In this sp³ tight-binding model, you can turn a mass ratio, as cyclotron resonance would measure it, into a gap, as optical absorption would. The black curve gives $\hbar^2/(m^*a^2)$, with $m^*$ the electron mass at the conduction-band minimum at Γ and $a$ the lattice constant. At fixed $a$, a ratio of heights is an inverse ratio of masses, so you don't need $a$ itself.

Say shifting the p energies gives three times the mass of the worked case. Read the black curve at the dotted line, divide by three, and move right along that height until you meet the curve again.

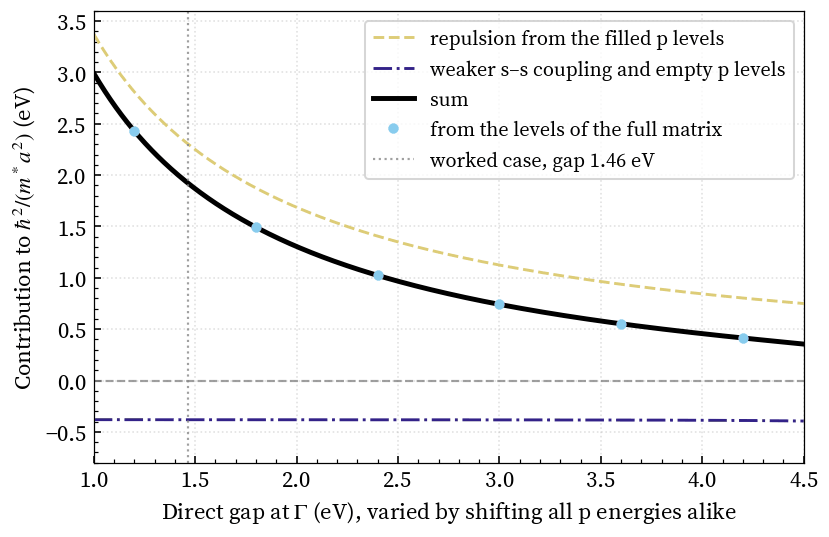

You should land near 3.3 eV. Now do the same on the yellow curve alone: tripling the mass takes you to 4.4 eV, three times the starting gap. The difference comes from the dark blue line. It takes a nearly constant amount off the inverse mass, which matters more as the yellow term shrinks. Here, then, the mass grows faster than the gap.

Don't carry the 3.3 eV or this trend over to a real compound. The parameters are illustrative, and only the p energies are shifted. In the simplest two-band k·p formula, $m/m^*=1+E_P/E_g$ ($m$ free-electron mass, $E_g$ gap, $E_P$ constant), the offset is positive, so the mass grows more slowly than the gap.